CONSERVED ANGULAR MOMENTUM AND FORCED DEGENERACY IN A 3p FINE-STRUCTURE DOUBLET

PROBLEM

An aluminium atom in a sputtering plasma is represented by a model: one 3p electron with l = 1 and s = 1/2 moves around a spherically symmetric core that has no angular momentum. Nuclear spin is left out, and the atom is isolated during the interval considered. In a magnetic flux density B along z the Hamiltonian on the six states of the 3p shell is

H = (A/ħ²) L·S + (μB B/ħ)(Lz + 2Sz).

Energies are measured from the 3p energy without spin-orbit coupling. The Bohr magneton μB is positive, and the spin g-factor is assumed to be 2.

Data:
Spin-orbit constant (assumed): A = 10 meV
Flux density, when switched on: B = 10 T
Evolution time: t = 1 ps

(a) Let U(s) = exp(−isG/ħ) commute with a time-independent H for every real s. Show that the full probability distribution of G is constant in time. Show that non-commuting conserved generators force degeneracy, and find the degeneracy forced by rotations. [6 marks]

(b) Find the levels and their degeneracies for B = 0. [4 marks]

(c) Find which components of J = L + S are conserved in the field, and calculate the six energies. [6 marks]

(d) At time zero the atom is in the state with Jx = 3ħ/2. Find the distribution of Jz at time t, and the probability that a measurement at time t gives Jx = 3ħ/2, without and with the field. [6 marks]

(e) Find the positive flux density at which the level with m = −3/2 meets the lower level with m = +1/2. Decide whether rotational symmetry about z forces this degeneracy. [3 marks]

SOLUTION

(a) Conservation and degeneracy

The state space has finite dimension, and G is Hermitian and independent of time. Differentiating U(s)H = HU(s) with respect to s at s = 0 gives

[G, H] = 0.

Let g run over the distinct eigenvalues of G. The projector on the eigenspace of g is a polynomial in G:

P(g) = product over g′ ≠ g of (G − g′)/(g − g′).

Hence P(g) commutes with H and with the evolution operator V(t) = exp(−iHt/ħ). The probability of the result g at time t is

p(g, t) = ⟨ψ|V†(t) P(g) V(t)|ψ⟩ = ⟨ψ|P(g)|ψ⟩ = p(g, 0).

Every probability is constant, and so is every moment of G.

Commutation at a single value of s may not be enough to conserve G. For the present atom a rotation by 2π about z has the eigenvalues exp(−2πim) with half-integer m, so it equals −1. It commutes with every H, whether or not Jz is conserved.

Now let H|φ⟩ = E|φ⟩. Then HU|φ⟩ = UH|φ⟩ = E U|φ⟩, so each symmetry operator maps the eigenspace of E into itself. The restrictions of the operators to that eigenspace multiply as the operators themselves do, and therefore form a representation of the group. For half-integer angular momentum the group is SU(2), in which a rotation by 2π is represented by −1.

The generators also map the eigenspace into itself. If it had dimension one, two conserved generators G1 and G2 would act on it as numbers, and [G1, G2] would vanish there. A commutator that is nonzero on the level therefore forces a dimension of at least 2.

For rotations, [Jx, Jy] = iħJz and its cyclic forms hold. In a level of finite dimension choose a state with the highest eigenvalue ħj of Jz. The raising operator J₊ = Jx + iJy annihilates it, and

J² = J₋J₊ + Jz² + ħJz

gives J² = ħ²j(j + 1). Repeated use of J₋ = Jx − iJy lowers m in unit steps without changing E or J². The squared norm after one step from a normalised state |j, m⟩ is

‖J₋|j, m⟩‖² = ħ²[j(j + 1) − m(m − 1)] = ħ²(j + m)(j − m + 1).

The finite ladder must end, and for m ≤ j the norm vanishes at m = −j. The values m = j, j − 1, ..., −j label 2j + 1 orthogonal states of equal energy. Rotational symmetry thus forces a degeneracy of at least 2j + 1.

(b) Levels without field

Squaring J = L + S gives

L·S = (J² − L² − S²)/2.

Each term on the right commutes with Jx, Jy and Jz, so all three components are conserved. The six product states have m = 3/2 once, 1/2 twice, −1/2 twice and −3/2 once. These are the ladders j = 3/2 and j = 1/2, once each. Their energies are

E(j) = (A/2)[j(j + 1) − 2 − 3/4],

E(3/2) = A/2 = 5 meV, degeneracy 4,

E(1/2) = −A = −10 meV, degeneracy 2.

The splitting is (3/2)A = 15 meV. As the two energies differ, each degeneracy equals the forced value 2j + 1.

(c) Levels in the field

Write b = μB B = 0.579 meV. Since Lz + 2Sz = Jz + Sz, the commutators are

[H, Jx] = ib(Jy + Sy),
[H, Jy] = −ib(Jx + Sx),
[H, Jz] = 0.

The first two are nonzero for b ≠ 0. Of the three components, Jz remains conserved. The argument from non-commuting components of J no longer applies, and the energies must be calculated within each value of m.

For m = ±3/2 there is one state each, with L·S = ħ²/2 and Jz + Sz = ±2ħ:

E(±3/2) = A/2 ± 2b.

For m = +1/2 use the product states |ml = 1, ↓⟩ and |ml = 0, ↑⟩. With L·S = LzSz + (L₊S₋ + L₋S₊)/2 the matrix of H has

diagonal elements −A/2 and b,
off-diagonal elements A/√2.

Its eigenvalues are

E±(+1/2) = (b − A/2)/2 ± (1/2)√(b² + Ab + 9A²/4).

For m = −1/2 the states |ml = −1, ↑⟩ and |ml = 0, ↓⟩ give the same matrix with b replaced by −b:

E±(−1/2) = (−b − A/2)/2 ± (1/2)√(b² − Ab + 9A²/4).

The energies, from the highest to the lowest, are

E(+3/2) = 6.158 meV
E₊(+1/2) = 5.391 meV
E₊(−1/2) = 4.619 meV
E(−3/2) = 3.842 meV
E₋(+1/2) = -9.812 meV
E₋(−1/2) = -10.198 meV

All six differ: at this flux density the field removes the degeneracy of both levels. Two checks follow from the formulas. The six energies add up to zero, as the trace of H requires, and for b = 0 they return to A/2 four times and −A twice.

(d) Distributions after the evolution

The state with Jx = 3ħ/2 has both the orbital and the spin angular momentum along +x. In the Jz basis its factors are

orbital: (|1⟩ + √2|0⟩ + |−1⟩)/2,
spin: (|↑⟩ + |↓⟩)/√2.

Collecting equal m in the product gives the probabilities

m = 3/2: 1/8
m = 1/2: 3/8
m = −1/2: 3/8
m = −3/2: 1/8

By part (a) these are also the probabilities at time t, with or without the field, because Jz is conserved in both cases.

Without the field Jx is conserved too. A measurement at time t gives Jx = 3ħ/2 with probability 1.

With the field the probability must be calculated. The value 3ħ/2 of Jx belongs to one state of the shell, the initial state ψ0, so

P(t) = |⟨ψ0|V(t)|ψ0⟩|² = |Σ W(k) exp(−iE(k)t/ħ)|²,

where W(k) is the weight of the energy eigenstate k in ψ0. For m = ±3/2 the weight is 1/8. For m = +1/2 the normalised part of ψ0 is

|v⟩ = (|1, ↓⟩ + √2|0, ↑⟩)/√3,

and its mean energy, from the matrix in part (c), is

Ē = (1/3)[−A/2 + 2b + 2√2(A/√2)] = A/2 + 2b/3.

Let u be the weight of the lower eigenstate in |v⟩. Then Ē = (1 − u)E₊ + uE₋, and hence

u = (E₊ − Ē)/(E₊ − E₋).

For m = −1/2 replace b by −b. The numerical values are

u(+1/2) = 3.22 × 10⁻⁴
u(−1/2) = 3.39 × 10⁻⁴

The weights in ψ0 are (3/8)(1 − u) for the upper and (3/8)u for the lower eigenstate of each pair. The phases E(k)t/ħ are

E(+3/2): 9.355 rad
E₊(+1/2): 8.190 rad
E₊(−1/2): 7.018 rad
E(−3/2): 5.838 rad
E₋(+1/2): -14.907 rad
E₋(−1/2): -15.493 rad

The sum of the six terms has the real part 0.142 and the imaginary part −0.560. The sum of their squares is

P(t) = 0.334.

The probability has fallen from its initial value 1. The distribution of Jx changes in the field, while that of Jz does not.

(e) A degeneracy that is not forced

Setting E(−3/2) = E₋(+1/2) gives

√(b² + Ab + 9A²/4) = 5b − (3/2)A.

Squaring leaves 24b² = 16Ab, whose positive solution is b = (2/3)A. The right-hand side is then positive, so the solution satisfies the equation before squaring. The flux density is

B = (2/3)(A/μB) = 115 T,

and the common energy is A/2 − 2b = −(5/6)A = −8.33 meV.

Rotational symmetry about z does not force this degeneracy. Its generator Jz is diagonal on the two states, with m = −3/2 and m = +1/2, and each of them alone carries a one-dimensional representation. For any other positive b the two energies differ, although Jz is still conserved.

The falling line of m = −3/2 crosses the lower curve of m = +1/2 at B = 115 T, where the vertical line stands. The figure shows all six energies against the flux density, with the spin-orbit constant held at A = 10 meV. At B = 0 the curves merge into the fourfold and the twofold level of part (b).

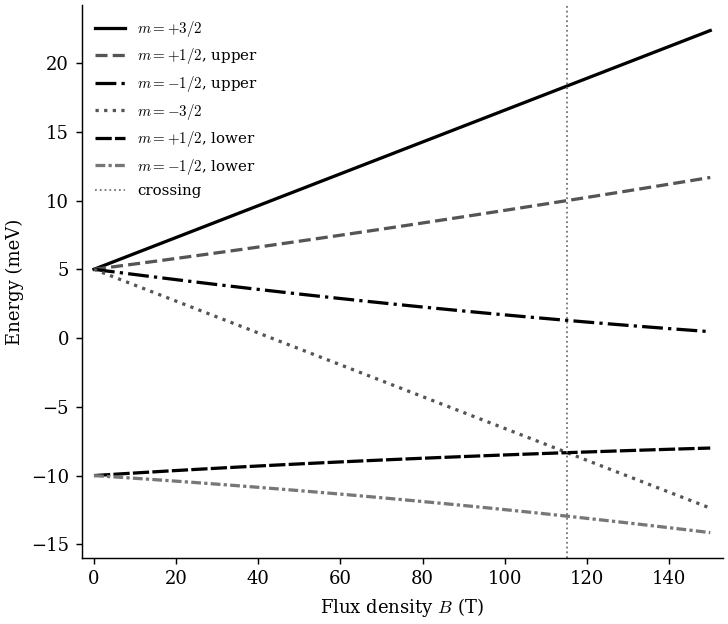

